Dear colleague,

Tungsten atoms leaving a sputter target push the gas towards the substrate. If the gas cannot flow away, it answers with a pressure that is higher at the substrate than at the target. This pressure rise, together with the density of the outgoing atoms at the target face, fixes both the surface binding energy U in the emission spectrum and the emitted flux G. Below are a set of readings, the inversion, and the path of the errors from the readings to U and G.

THE MODEL

Target and substrate are parallel planes, wide enough for all quantities to depend on x alone, with x running from target to substrate. The state is steady. I sort the particles into two groups. The first holds the emitted atoms that have not yet collided. The second holds the gas and the tungsten atoms that have collided. The premises are these.

1. The emitted flux G counts atoms per area and time. Its share per solid angle is cos θ/π, with θ measured from the target normal.

2. Independently of angle, the energy E of the emitted flux follows the Thompson spectrum without an upper cutoff,
f(E) = 2U E/(E + U)³, for E from 0 to ∞.

3. The second group has no net flow, its normal stress is its pressure p, and the slow diffusion of collided tungsten through it carries no momentum flux.

4. No uncollided atom reaches the substrate, and no force other than the push of the emitted atoms acts on the second group.

Let Π(x) be the flux of x-momentum carried by the first group. What this group loses, the second gains, so

d(p + Π)/dx = 0.

Premise 4 sets Π = 0 at the substrate. Integrating across the gap gives

P ≡ p(substrate) − p(target) = Π(0).

The pressure rise is therefore the momentum flux at emission, wherever in the gap the collisions occur.

THE READINGS

The values below were made up for this exercise and rounded as data are. They stand for what an experiment on the model system would yield. Each set contains the pressure p_T of the second group at the target, its pressure p_S at the substrate, and the number density n of uncollided tungsten atoms, extrapolated to the target face.

Set 1: p_T = 1.9638 Pa, p_S = 2.0369 Pa, n = 2.62 × 10¹⁶ m⁻³
Set 2: p_T = 1.9645 Pa, p_S = 2.0361 Pa, n = 2.57 × 10¹⁶ m⁻³
Set 3: p_T = 1.9632 Pa, p_S = 2.0352 Pa, n = 2.61 × 10¹⁶ m⁻³
Set 4: p_T = 1.9641 Pa, p_S = 2.0375 Pa, n = 2.60 × 10¹⁶ m⁻³
Set 5: p_T = 1.9649 Pa, p_S = 2.0368 Pa, n = 2.58 × 10¹⁶ m⁻³
Set 6: p_T = 1.9635 Pa, p_S = 2.0362 Pa, n = 2.62 × 10¹⁶ m⁻³

One further reading, also made up, is kept for a check. Of the emitted atoms, a share S = 0.486 has an energy below ε = 20 eV. The standard error of S is 0.002, independent of the errors in the six sets. The mass of a tungsten atom is m = 183.84 amu.

The problem: find U and G with their standard errors, and decide whether the further reading agrees with them.

FROM THE SPECTRUM TO THE PRESSURE RISE

An emitted atom of speed v carries the x-momentum m v cos θ. Averages ⟨…⟩ are taken over the emitted flux, and angle and energy are independent, so

Π(0) = G m ⟨v⟩ ⟨cos θ⟩.

The cosine law gives the angle θ the weight 2 cos θ sin θ between 0 and π/2. Hence

⟨cos θ⟩ = ∫ 2 cos²θ sin θ dθ = 2/3.

For the speed, put E = U tan²φ. Then v = √(2U/m) tan φ, and the spectrum becomes

f(E) dE = 4 sin³φ cos φ dφ, for φ from 0 to π/2.

The integral of this weight is 1, as it must be. The mean speed follows as

⟨v⟩ = √(2U/m) ∫ 4 sin⁴φ dφ = (3π/4) √(2U/m).

Multiplying the two averages by G m gives the pressure rise:

P = (π/2) G √(2mU).   (A)

By itself, P fixes the product G√U. A strong flux of weakly bound atoms and a weak flux of strongly bound atoms can give the same rise, so a second quantity is needed.

FROM THE SPECTRUM TO THE DENSITY

A beam of density n_b, speed v and angle θ carries the flux n_b v cos θ through a plane parallel to the target. Each part of the flux therefore contributes to the density in proportion to 1/(v cos θ):

n = G ⟨1/v⟩ ⟨1/cos θ⟩.

The two averages are

⟨1/cos θ⟩ = ∫ 2 sin θ dθ = 2,

⟨1/v⟩ = √(m/(2U)) ∫ 4 sin²φ cos²φ dφ = (π/4) √(m/(2U)).

The density at the face is thus

n = (π/2) G √(m/(2U)).   (B)

It fixes G/√U, which is the combination that P leaves open.

THE INVERSION

Dividing (A) by (B) removes G and leaves P/n = 2U. Multiplying them removes U and leaves P n = (π²/4) G² m. Hence

U = P/(2n),   G = (2/π) √(P n/m).   (C)

For each set I take the difference p_S − p_T, and then average over the six sets. A drift of the filling pressure that is common to both readings of a set drops out of the difference. The means are

P = 0.07245 Pa,   n = 2.600 × 10¹⁶ m⁻³.

Inserted in (C), they give

U = 8.696 eV,   G = 5.001 × 10¹⁹ m⁻² s⁻¹.

HOW RANDOM ERRORS CARRY THROUGH

Take the six sets as independent draws with the same error distribution and finite variances. Within a set, the errors of pressure and density may be correlated. Write a² and b² for the variances of the relative errors of the means P and n, and c for their covariance. With k numbering the sets, the estimates are

a² = Σ (P_k − P)²/(30 P²),
b² = Σ (n_k − n)²/(30 n²),
c = Σ (P_k − P)(n_k − n)/(30 P n).

The factor 30 = 6 · 5 combines the unbiased variance of one set with the division by 6 for a mean. The readings give

a = 0.41 percent,   b = 0.33 percent,   c/(ab) = 0.66.

The logarithms of (C) are linear in ln P and ln n, so small changes obey

δ ln U = δ ln P − δ ln n,
δ ln G = (δ ln P + δ ln n)/2.

Squaring, multiplying and averaging yields

var(ln U) = a² + b² − 2c,
var(ln G) = (a² + b² + 2c)/4,
cov(ln U, ln G) = (a² − b²)/2.

Three consequences follow.

First, a positive c lowers the error of U and raises that of G. A fluctuation that changes P and n by the same factor cancels in their ratio and survives in their product.

Second, for c = 0 the relative standard error of G is half that of U.

Third, the errors of ln U and ln G are uncorrelated when a = b, whatever the value of c. Equal relative precision in the two means thus gives separate statements on U and G.

For the present readings the relative standard errors are 0.31 percent for U and 0.34 percent for G. Their correlation coefficient is 0.27. The result is

U = (8.696 ± 0.027) eV,
G = 5.001 × 10¹⁹ m⁻² s⁻¹, with standard error 1.7 × 10¹⁷ m⁻² s⁻¹.

The linear step can be checked without the covariance formula. Compute ln U from each set by itself, and take the standard error of the six values. This gives 0.31 percent for U, which agrees with the propagated value within 5 percent of that value.

ROUNDING AND SCALE ERRORS

Pressures are rounded to steps of 0.0001 Pa and densities to steps of 10¹⁴ m⁻³. A rounded reading is off by at most half a step. The difference of two pressures is then off by at most a full step. If all six sets err in the worst direction, the first-order shift of U is bounded by

|δU|/U ≤ (pressure step)/P + (density step)/(2n) = 0.33 percent,

and the bound for G is half as large. This is a bound on a shift, so it is stated beside the standard errors and not added to them in quadrature.

A scale error is shared by all sets and does not shrink with their number. Suppose that every reported density is the true density times 1 + s. By (C), the true values are then (1 + s) times the inferred U, and the inferred G divided by √(1 + s). For an assumed s of 2 percent, U has to be raised by 0.17 eV. That is more than five times the standard error found from the scatter. If instead every reported pressure rise is the true one times 1 + s, both inferred values are too high: U by the factor 1 + s, and G by its square root.

THE CHECK BY THE ENERGY SHARE

Equations (A) and (B) contain two unknowns and take two data. They can be solved for any positive P and n, so a solution is no evidence for the premises. The share S supplies the evidence. Integrating the spectrum up to ε gives

S = (ε/(ε + U))².   (D)

With the inferred U this predicts S = 0.4858. A change of U shifts the prediction by

δS = −2S [U/(ε + U)] δ ln U,

so its standard error is 9 × 10⁻⁴. The reading is 0.486, and it differs from the prediction by less than its own standard error.

The same reading tests the premise that the gas absorbs all the momentum. Suppose a fraction η of Π(0) reaches the substrate with uncollided atoms. The balance of momentum then gives P = (1 − η) Π(0), while n at the target face is unchanged. The first equation in (C) now returns (1 − η)U in place of U. Equation (D) yields U without any use of the gas:

U_S = ε (1/√S − 1) = 8.689 eV.

Comparing the two,

η = 1 − P/(2n U_S) = -0.0008.

For the error of η, differentiate U_S to find δU_S = −(ε/2) S^(−3/2) δS. The relative variances of P/(2n) and U_S add, since their errors are independent. The standard error of η is 0.0075. Zero lies within this range, so the readings are consistent with full absorption.

WHAT A CUTOFF WOULD DO

Now replace premise 2. Let the spectrum keep its shape up to an energy E_c and vanish above it, with the total flux still G. Put E_c = U tan²φ_c and define

A = ∫ 2 sin⁴φ dφ = 3φ_c/4 − sin(2φ_c)/2 + sin(4φ_c)/16,
B = ∫ 2 sin²φ cos²φ dφ = φ_c/4 − sin(4φ_c)/16,
D = ∫ 2 sin³φ cos φ dφ = sin⁴φ_c/2,

each integral running from 0 to φ_c. The averages become ⟨v⟩ = √(2U/m) A/D and ⟨1/v⟩ = √(m/(2U)) B/D. With the angular factors 2/3 and 2 as before,

P/(2n) = U A/(3B),   G = n √(2U/m) D/(2B).   (E)

For φ_c = π/2 one has A = 3B, and (C) returns.

To find U from a known E_c, divide the first equation in (E) by E_c:

P/(2n E_c) = A/(3B tan²φ_c).

The right side falls steadily as φ_c grows. To see this, write X = tan²φ_c and E = U X s. Then A/(BX) is the mean of s between 0 and 1 under the weight √s/(1 + Xs)³. Its derivative with respect to X is the covariance of s with −3s/(1 + Xs). One of these functions rises with s and the other falls, so the covariance is negative. The right side starts at 1/5 for small φ_c and tends to 0 as φ_c approaches π/2. There is therefore one solution whenever P/(2n) is below E_c/5.

For an assumed cutoff at E_c = 1000 eV this condition holds, and the same means P and n lead to

U = 10.48 eV,   G = 5.387 × 10¹⁹ m⁻² s⁻¹.

Both differ from the earlier values by more than ten of the standard errors found from the scatter. The choice of spectrum thus outweighs the random errors here.

The energy share separates the two cases. With the cutoff, (D) has to be divided by its own value at E_c, and the prediction becomes S = 0.4395. This misses the reading 0.486 by more than ten times the standard error of the reading. At full absorption, the readings favour the spectrum without a cutoff over the one cut at 1000 eV.

Dividing (D) by its own value at E_c gives the predicted share S, plotted here against the cutoff energy, with U found anew from (E) at each E_c. The means P and n and the bound ε = 20 eV are held fixed, and absorption is taken as full. The prediction rises towards the reading as the cutoff moves up, but stays below it over the whole range shown.

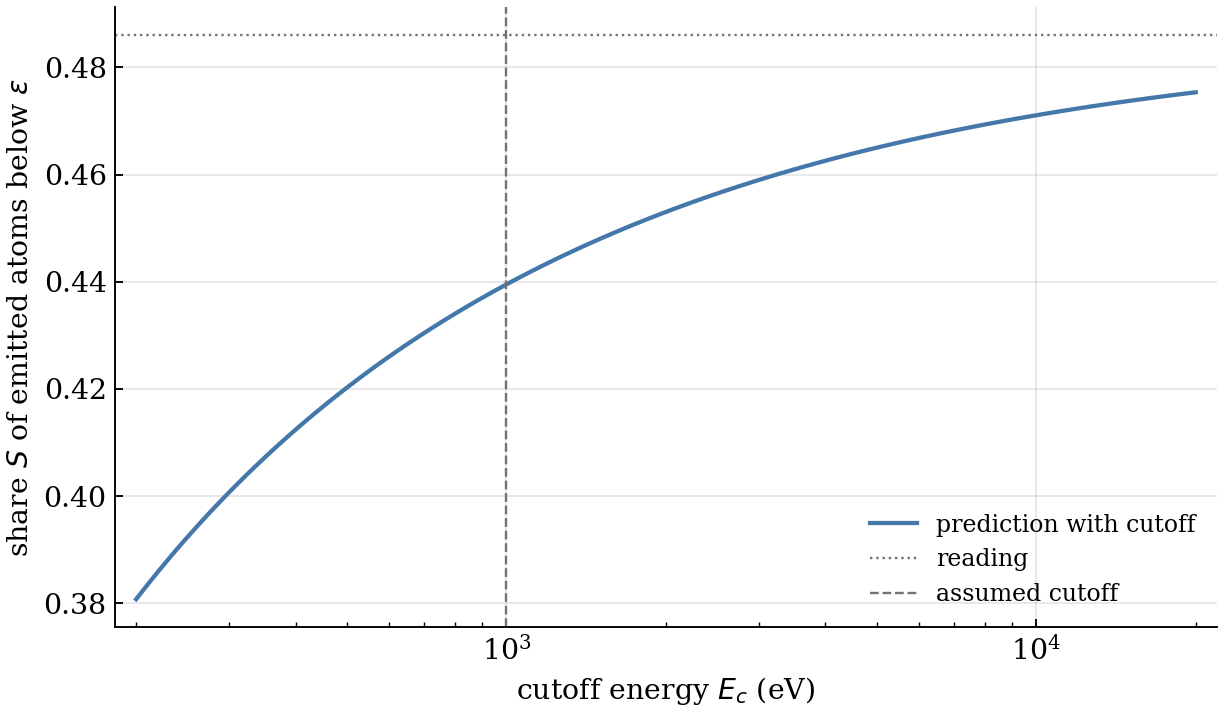

A free η and a free E_c cannot both be inferred from these data. Together with U and G they make four unknowns, and P, n and S are three numbers. The check of η therefore relies on the uncut spectrum, and the check of the cutoff relies on η = 0.

THE VALUES BEHIND THE READINGS

I made the readings from the uncut model with U = 8.7 eV and G = 5 × 10¹⁹ m⁻² s⁻¹, and then added scatter and rounding. By (A), these values give a pressure rise of 0.07245 Pa. The inferred U and G each lie within one standard error of the values used.